# Minimum halogen pressure for a required product pressure: margin comments

> **The line commented on.** For $\mathrm{M(s)}+\tfrac n2\,\mathrm{X_2(g)}\rightleftharpoons \mathrm{MX}_n\mathrm{(g)}$ with equilibrium constant $K$, a product pressure $p^*$ requires
> $$\frac{p(\mathrm{X_2})}{p^\circ}\;\ge\;\left(\frac{p^*/p^\circ}{K}\right)^{2/n}.$$

Throughout, $p^\circ$ is the standard pressure, $x=p(\mathrm{X_2})/p^\circ$ and $y=p(\mathrm{MX}_n)/p^\circ$ are relative partial pressures, and $y^*=p^*/p^\circ$. The bound itself is written $x_{\min}(y)=(y/K)^{2/n}$. The extent $\xi$ counts moles of $\mathrm{MX}_n$ formed.

## Comment 1, on "for the reaction": the premises

The derivation uses five premises.

1. The temperature $T$ is uniform and fixed.
2. The gases are ideal.
3. The solid is pure M, some of it remains throughout, and its volume is neglected. Its chemical potential is then $\mu_\mathrm{M}=\mu^\circ_\mathrm{M}(T)$, whatever the gas pressure.
4. The gas starts with less product than $y^*$, and the written reaction is the sole source of $\mathrm{MX}_n$ and the sole sink of $\mathrm{X_2}$.
5. No condensed halide forms. An inert carrier gas may be present.

Premise 4 gives the word "requires" its meaning. Product piped in from outside could stand at any pressure above the solid without a single atom of M having been etched.

## Comment 2, on "equilibrium constant": where $K$ comes from

For the ideal gases,
$$\mu_{\mathrm{X_2}}=\mu^\circ_{\mathrm{X_2}}(T)+RT\ln x,\qquad \mu_{\mathrm{MX}_n}=\mu^\circ_{\mathrm{MX}_n}(T)+RT\ln y .$$
Define the standard reaction Gibbs energy and the constant by
$$\Delta G^\circ=\mu^\circ_{\mathrm{MX}_n}-\mu^\circ_\mathrm{M}-\tfrac n2\,\mu^\circ_{\mathrm{X_2}},\qquad K=e^{-\Delta G^\circ/RT}.$$
Each $\mu^\circ$ refers to the fixed pressure $p^\circ$, so $K$ depends on $T$ and not on the composition or total pressure of the gas. The solid contributes to $K$ through $\mu^\circ_\mathrm{M}$, but it brings no pressure factor, because its chemical potential has no logarithmic term.

## Comment 3, on "requires": from the second law to a sign

An equilibrium condition is an equation, whereas the line states an inequality. The step between them is the direction in which the reaction can run.

At fixed $T$ and volume the Helmholtz energy cannot increase. At fixed $T$ and total pressure the same holds for the Gibbs energy. In both cases the change due to reaction is $\sum_i\mu_i\,dn_i$, with
$$dn_\mathrm{M}=-d\xi,\qquad dn_{\mathrm{X_2}}=-\tfrac n2\,d\xi,\qquad dn_{\mathrm{MX}_n}=d\xi .$$
Hence $\sum_i\mu_i\,dn_i=-A\,d\xi\le 0$, where the affinity is
$$A=\mu_\mathrm{M}+\tfrac n2\,\mu_{\mathrm{X_2}}-\mu_{\mathrm{MX}_n}.$$
Inserting the chemical potentials of Comment 2,
$$A=-\Delta G^\circ+RT\left(\tfrac n2\ln x-\ln y\right)=RT\ln\frac{K\,x^{n/2}}{y}.$$

If $A<0$, then $d\xi\le 0$: the solid cannot be etched, and any reaction that does occur deposits M. To bring the product up to $y^*$ from below, the reaction must run forward at values of $y$ arbitrarily close to $y^*$, so $A\ge 0$ there. Since $A$ is continuous in $x$ and $y$, it follows that $A\ge0$ at $y^*$ as well. Equality is the equilibrium limit.

The affinity can also be read off a free energy written out in full. In a vessel of volume $V$ charged with $\mathrm{X_2}$ at relative pressure $x_0$ and no product, the Helmholtz energy divided by $p^\circ V$ is, up to a constant,
$$\varphi(y)=-y\ln K+x(\ln x-1)+y(\ln y-1),\qquad x=x_0-\tfrac n2\,y .$$
The terms $-1$ come from subtracting $pV$ from the Gibbs energy. In the derivative they cancel against the derivatives of the logarithms:
$$\frac{d\varphi}{dy}=-\ln K-\tfrac n2\ln x+\ln y=-\frac{A}{RT}.$$

## Comment 4, on the exponent $2/n$: solving without losing the inequality

The logarithm is strictly increasing, so $A\ge0$ is equivalent to
$$y\le K\,x^{n/2}.$$
Division by $K>0$ keeps the direction. So does raising both sides to the power $2/n$, because $t\mapsto t^{2/n}$ is strictly increasing for $t>0$ and $n>0$. Therefore
$$x\ge\left(\frac yK\right)^{2/n}=x_{\min}(y),$$
and setting $y=y^*$ gives the stated result.

The exponent also settles how the bound scales: at fixed $K$, multiplying $p^*$ by a factor $b$ multiplies the minimum halogen pressure by $b^{2/n}$. For a tetrahalide, $n=4$, a hundredfold product pressure needs a tenfold halogen pressure.

Rewriting the reaction per mole of halogen, $\tfrac2n\mathrm M+\mathrm{X_2}\rightleftharpoons\tfrac2n\mathrm{MX}_n$, multiplies $\Delta G^\circ$ by $2/n$. The new constant is $K_1=K^{2/n}$, and the bound reads $x\ge (y^*)^{2/n}/K_1$. The pressure is the same. An error arises if $K_1$ is put where $K$ belongs.

## Comment 5, on "relative to the standard pressure"

In absolute pressures the bound is
$$p_{\min}=p^\circ\left(\frac{p^*}{p^\circ K}\right)^{2/n}.$$
Suppose the standard pressure is changed from $p^\circ$ to $p^{\circ\prime}$. At equilibrium
$$K=\frac{p(\mathrm{MX}_n)}{p(\mathrm{X_2})^{n/2}}\,(p^\circ)^{n/2-1},\qquad\text{so}\qquad K'=K\left(\frac{p^{\circ\prime}}{p^\circ}\right)^{n/2-1}.$$
With $K'$ and $p^{\circ\prime}$ in place of $K$ and $p^\circ$, the powers of $p^{\circ\prime}$ in $p_{\min}$ add up to
$$1-\tfrac2n-\tfrac2n\left(\tfrac n2-1\right)=0,$$
and $p_{\min}$ is unchanged. A tabulated $K$ must thus be used with its own standard pressure. For $n=2$ the exponent $n/2-1$ vanishes and $K$ keeps its value.

## Comment 6, on "$p(\mathrm{X_2})$": residual pressure, not charged pressure

The $x$ in the affinity is the halogen pressure in the gas that already holds the product. The halogen bound in the product has to be supplied as well.

**Closed vessel.** Let the vessel have fixed volume and an initial charge $x_0$ of $\mathrm{X_2}$, without product. Each mole of product consumes $n/2$ moles of $\mathrm{X_2}$, so $x=x_0-\tfrac n2y$. The condition $x\ge x_{\min}(y^*)$ becomes
$$x_0\ge\left(\frac{y^*}{K}\right)^{2/n}+\frac n2\,y^* .$$
This condition is also sufficient for equilibrium to lie at or above $y^*$. The right-hand side, taken as a function of $y$, increases strictly. If the inequality holds at $y^*$, it therefore holds strictly at every smaller $y>0$, where $A>0$. No equilibrium point can then lie below $y^*$.

**Constant total pressure.** Follow a parcel of gas that enters with mole fraction $f$ of $\mathrm{X_2}$, the rest being inert carrier, and stays at relative total pressure $P$. Per mole of entering gas, let $\varepsilon$ moles of product form. The total amount becomes $1-(\tfrac n2-1)\varepsilon$, hence
$$y=\frac{P\varepsilon}{1-(\frac n2-1)\varepsilon},\qquad x=\frac{P\,(f-\frac n2\varepsilon)}{1-(\frac n2-1)\varepsilon}.$$
The first relation gives $\varepsilon=y/[P+(\tfrac n2-1)y]$. Inserting this in the second,
$$x=f\left[P+\left(\tfrac n2-1\right)y\right]-\tfrac n2\,y .$$
The bracket is positive, since $y\le P$ and $n\ge1$. Requiring $x\ge x_{\min}(y^*)$ and solving for the inlet halogen pressure $x_{\rm in}=fP$,
$$x_{\rm in}\ge\frac{x_{\min}(y^*)+\frac n2\,y^*}{1+\left(\frac n2-1\right)y^*/P}.$$
Along the parcel's path $x$ falls as $y$ grows, because its slope $f(\tfrac n2-1)-\tfrac n2=-\tfrac n2(1-f)-f$ is negative for $0<f\le1$. Meanwhile $x_{\min}(y)$ rises. The condition at $y^*$ thus covers all smaller $y$, as in the vessel.

For $n>2$ the denominator exceeds 1, and the inlet pressure needed is lower than the charge needed in the vessel. The reason is the loss of gas molecules: at constant total pressure the parcel contracts, which raises the partial pressures of what remains.

## Comment 7, on "constant": what temperature does to the bound

$K$ is constant at one temperature. Between temperatures it follows van 't Hoff's equation, $d\ln K/dT=\Delta H^\circ/(RT^2)$, where $\Delta H^\circ$ is the standard reaction enthalpy. Taking the logarithm of $x_{\min}=(y^*/K)^{2/n}$ and differentiating at fixed $y^*$,
$$\frac{d\ln x_{\min}}{dT}=-\frac2n\,\frac{\Delta H^\circ}{RT^2}.$$
For an exothermic reaction the right-hand side is positive: heating raises the minimum halogen pressure. This concerns the equilibrium limit and contains no statement about the rate of etching.

## Comment 8, on "$\mathrm{X_2}$": why atoms must be kept out of the premise

Suppose premise 4 is dropped and halogen atoms, at relative pressure $z$, can also react by $\mathrm M+n\,\mathrm X\rightleftharpoons\mathrm{MX}_n$. Let $K_r$ be the constant of the recombination $2\,\mathrm X\rightleftharpoons\mathrm{X_2}$, whose affinity is $A_r=RT\ln(K_rz^2/x)$. The atomic route is the molecular one plus $n/2$ recombinations, so its affinity is
$$A'=A+\tfrac n2A_r=RT\ln\frac{K\,K_r^{n/2}z^n}{y}.$$
The pressure $x$ has dropped out, and $K_rz^2$ has taken its place. If atoms and molecules are in mutual equilibrium, $K_rz^2=x$ and the two routes give the same limit. If a discharge keeps $K_rz^2>x$, then $A'$ can be positive while $A$ is negative, and the atomic route can produce $\mathrm{MX}_n$ at an $x$ below $x_{\min}$. The bound of the line belongs to etching by the molecular gas.

## Comment 9: germanium in bromine, in numbers

Take
$$\mathrm{Ge(s)}+2\,\mathrm{Br_2(g)}\rightleftharpoons\mathrm{GeBr_4(g)},\qquad n=4,$$
under the premises of Comment 1. The thermochemistry is that of a model: at the chosen temperature the heat release $-\Delta H^\circ$ is assumed to be 360 kJ/mol and the entropy loss $-\Delta S^\circ$ is assumed to be 120 J/(mol K). All pressures below that depend on them are results of this model. The conditions are $T$ = 700 K, $p^\circ$ = 100 kPa and a required product pressure $p^*$ = 100 Pa.

**Constant.** From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,
$$\ln K=\frac{-\Delta H^\circ}{RT}-\frac{-\Delta S^\circ}{R},$$
which gives $\ln K$ = 47.4 and $K$ = 3.94 × 10²⁰.

**Minimum residual bromine pressure.** With $2/n=\tfrac12$,
$$p_{\min}=p^\circ\sqrt{\frac{p^*/p^\circ}{K}},$$
so $p_{\min}$ = 1.59 × 10⁻⁷ Pa.

**Bromine to be supplied.** The product binds two $\mathrm{Br_2}$ per molecule. Comment 6 then gives these requirements:

| Arrangement | Formula | Minimum initial $\mathrm{Br_2}$ pressure |
|---|---|---|
| closed vessel, fixed volume | $p_{\min}+2p^*$ | 200 Pa |
| parcel at total pressure 1000 Pa with inert carrier | $(p_{\min}+2p^*)/(1+p^*/p_{\rm tot})$ | 182 Pa |

The residual pressure $p_{\min}$ makes up a fraction 7.97 × 10⁻¹⁰ of the vessel's charge. In this model the supply is therefore set by the bromine balance, and the equilibrium constant fixes what must remain unreacted. A vessel charged with bromine at $p_{\min}$ alone could not reach $p^*$: even complete conversion would give a product pressure of $p_{\min}/2$, which is 7.97 × 10⁻⁸ Pa.

**Dependence on the assumed enthalpy.** Lowering the heat release by 10 kJ/mol at fixed entropy loss divides $K$ by $e^{\delta/RT}$, with $\delta$ the change. It multiplies $p_{\min}$ by $e^{\delta/2RT}$, a factor of 2.36. The term $2p^*$ in the supply contains no thermochemical parameter and stays as it is.

The charge required in the closed vessel levels off at $2p^*$ = 200 Pa as the heat release grows, while the residual pressure $p_{\min}$ keeps falling. Both are plotted against $-\Delta H^\circ$ at fixed $T$ = 700 K, $p^*$ = 100 Pa and an entropy loss of 120 J/(mol K). At small heat release the two curves run together, and there the equilibrium constant sets the supply; at the assumed value, marked by the vertical line, the bromine balance does.

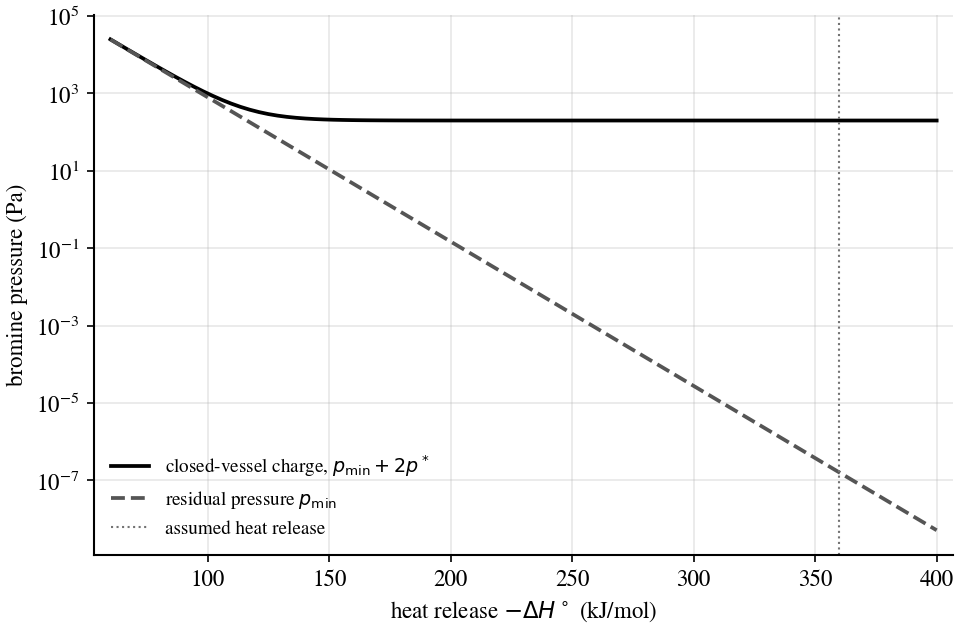

